## Discretisation and the Jacobian of the path weight

### The weight on a time lattice

Consider a Langevin equation with smooth drift $f$ and additive Gaussian white noise of zero mean,

$$\dot x=f(x)+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t'),$$

where $D$ is constant. Fix $x_0$, divide the duration $t_f$ into $N$ steps of length $h$, and choose $0\le\alpha\le1$. With $\Delta x_n=x_{n+1}-x_n$, the lattice equation is

$$\Delta x_n=h f(\bar x_n)+\eta_n,\qquad \bar x_n=x_n+\alpha\,\Delta x_n. \tag{1}$$

The $\eta_n$ are independent Gaussian variables of zero mean and variance $2Dh$. The choice $\alpha=0$ is the Itô convention and $\alpha=1/2$ the Stratonovich convention. We require $\alpha h\sup f'<1$, so that noise and path correspond one to one. Changing variables gives the density of $x_1,\dots,x_N$:

$$P=\frac{J}{(4\pi Dh)^{N/2}}\exp\left[-\sum_{n=0}^{N-1}\frac{\big(\Delta x_n-hf(\bar x_n)\big)^2}{4Dh}\right]. \tag{2}$$

The map from positions to increments has unit determinant, so $J=\det(\partial\eta_n/\partial\Delta x_m)$. Write $\bar x_n=x_0+\sum_m\Theta_{nm}\Delta x_m$, where $\Theta_{nm}$ equals $1$ for $m<n$, $\alpha$ for $m=n$ and $0$ for $m>n$. This matrix is the lattice step function $\theta(t_n-t_m)$, and its diagonal fixes $\theta(0)=\alpha$. The matrix $\partial\eta_n/\partial\Delta x_m=\delta_{nm}-hf'(\bar x_n)\Theta_{nm}$ is triangular. Hence, as $h\to0$ on a continuous path,

$$J=\prod_{n=0}^{N-1}\big[1-\alpha hf'(\bar x_n)\big]\;\longrightarrow\;\exp\left[-\alpha\int_0^{t_f}f'\,dt\right]. \tag{3}$$

Thus $P\propto e^{-S}$, with

$$S=\int_0^{t_f}\left[\frac{(\dot x-f)^2}{4D}+\alpha f'\right]dt. \tag{4}$$

The cross term in (4) stands for $-(2D)^{-1}\sum_n f(\bar x_n)\Delta x_n$. Expanding about $x_n$ and using the quadratic variation of diffusion paths, $(\Delta x_n)^2\to2D\,dt$, gives

$$\sum_n f(\bar x_n)\Delta x_n\;\longrightarrow\;\int_{\text{Itô}}f\,dx+2D\alpha\int_0^{t_f}f'\,dt.$$

The cross term therefore contains $-\alpha\int f'dt$, which cancels the Jacobian term.

The evolution equation is likewise independent of $\alpha$. Since $\eta_n$ is of order $h^{1/2}$, iterating (1) yields

$$\Delta x_n=\eta_n+hf(x_n)+\alpha hf'(x_n)\eta_n+O(h^2).$$

At fixed $x_n$, the first two moments are $hf$ and $2Dh$ up to $O(h^2)$, and higher moments are $O(h^2)$. For every $\alpha$ the Kramers–Moyal expansion then gives the Fokker–Planck equation

$$\partial_t p=-\partial_x(fp)+D\,\partial_x^2p. \tag{5}$$

### The smallest model: one step with linear drift

Take $f=\lambda x$ with $\lambda\ne0$. A single step of (1) has the solution

$$x_1=r\,x_0+\frac{\eta_0}{1-\alpha\lambda h},\qquad r=\frac{1+(1-\alpha)\lambda h}{1-\alpha\lambda h}.$$

Let $Z_N$ be the integral of (2) over $x_1,\dots,x_N$ with $J$ omitted. For one step,

$$Z_1=\int\frac{dx_1}{\sqrt{4\pi Dh}}\exp\left[-\frac{(1-\alpha\lambda h)^2(x_1-rx_0)^2}{4Dh}\right]=\frac1{1-\alpha\lambda h}.$$

The factor $J=1-\alpha\lambda h$ restores unit probability. Integrating $N$ steps successively, starting with the last, gives

$$Z_N=(1-\alpha\lambda h)^{-N}\;\longrightarrow\;e^{\alpha\lambda t_f},$$

the reciprocal of the general result (3) for $f'=\lambda$.

With $J$ included, $x_N$ is Gaussian with mean $r^Nx_0$. Its variance is a geometric sum, which for $r^2\ne1$ is

$$\sigma_N^2=\frac{2Dh}{(1-\alpha\lambda h)^2}\sum_{j=0}^{N-1}r^{2j}=\frac{2D\,(r^{2N}-1)}{\lambda\,[2+(1-2\alpha)\lambda h]}.$$

As $h\to0$ at fixed $t_f$, the mean tends to $x_0e^{\lambda t_f}$ and the variance to $(D/\lambda)(e^{2\lambda t_f}-1)$. Both are independent of $\alpha$, and the Gaussian with these moments solves (5).

### Numbers for a quartic double well

Model a single-domain grain of a ferroelectric memory oxide by its polarisation $x$, in units of the value at the free-energy minimum. Take the free energy $U=E_b(x^2-1)^2$ and overdamped motion with constant friction $\gamma$, so that $f=-U'/\gamma$ and, by the Einstein relation, $D=k_BT/\gamma$. With $\tau=\gamma/4E_b$,

$$f=\frac{x-x^3}{\tau},\qquad D=\frac{k_BT}{4E_b\tau}.$$

Because $f'\le1/\tau$, the lattice map is invertible for $\alpha h<\tau$. At $T=300$ K, the assumed model parameters $E_b=0.1$ eV and $\tau=1$ ns give $D=0.0646$ ns$^{-1}$.

Linearising about a minimum, and measuring the displacement from it, gives the linear model with $\lambda=-2/\tau$. For $t_f=1$ ns:

| $\alpha$ | $r^N$, $N=10$ | $r^N$, $N=1000$ | $Z_N$, $N=10$ | $Z_N$, $N=1000$ | $e^{\alpha\lambda t_f}$ |
|---|---|---|---|---|---|
| 0 | 0.1074 | 0.1351 | 1 | 1 | 1 |
| 1/2 | 0.1344 | 0.1353 | 0.3855 | 0.3681 | 0.3679 |
| 1 | 0.1615 | 0.1356 | 0.1615 | 0.1356 | 0.1353 |

The relaxation factors $r^N$ approach the common value $e^{\lambda t_f}=0.1353$. The normalisations $Z_N$ approach different limits, so refining the lattice does not repair the omission of $J$.

For the full quartic drift and $\alpha=1/2$, $Z_1$ depends on the starting point. With $h=0.10$ ns, quadrature gives $Z_1=1.052$ from the barrier top and $Z_1=0.9090$ from a minimum. The corresponding values of $e^{\alpha hf'(x_0)}$, the reciprocal of (3) with $f'$ held at its initial value, are 1.051 and 0.9048. With $J$ included, both integrals equal 1. Omitting the Jacobian thus creates probability at the barrier and removes it at the minima, an error that no constant normalisation factor can absorb.

Repeating the one-step quadrature for each starting point $x_0$, with $\alpha=1/2$, $h=0.10$ ns and $T=300$ K, traces this error across the double well. With $J$ included the integral is 1 everywhere, whereas $Z_1$ exceeds 1 around the barrier and falls below 1 in the wells, crossing close to the inflection points $x_0=\pm1/\sqrt3$ of $U$, where $f'=0$. The estimate $e^{\alpha hf'(x_0)}$ follows $Z_1$ closely between the minima and departs from it on the steep outer walls.

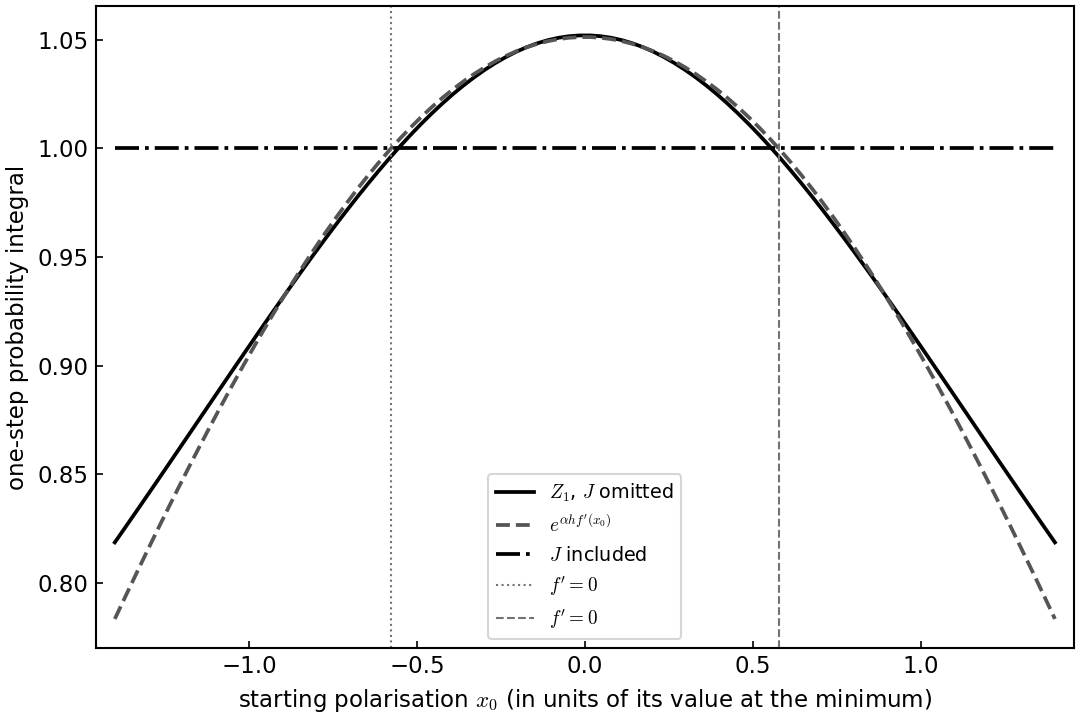

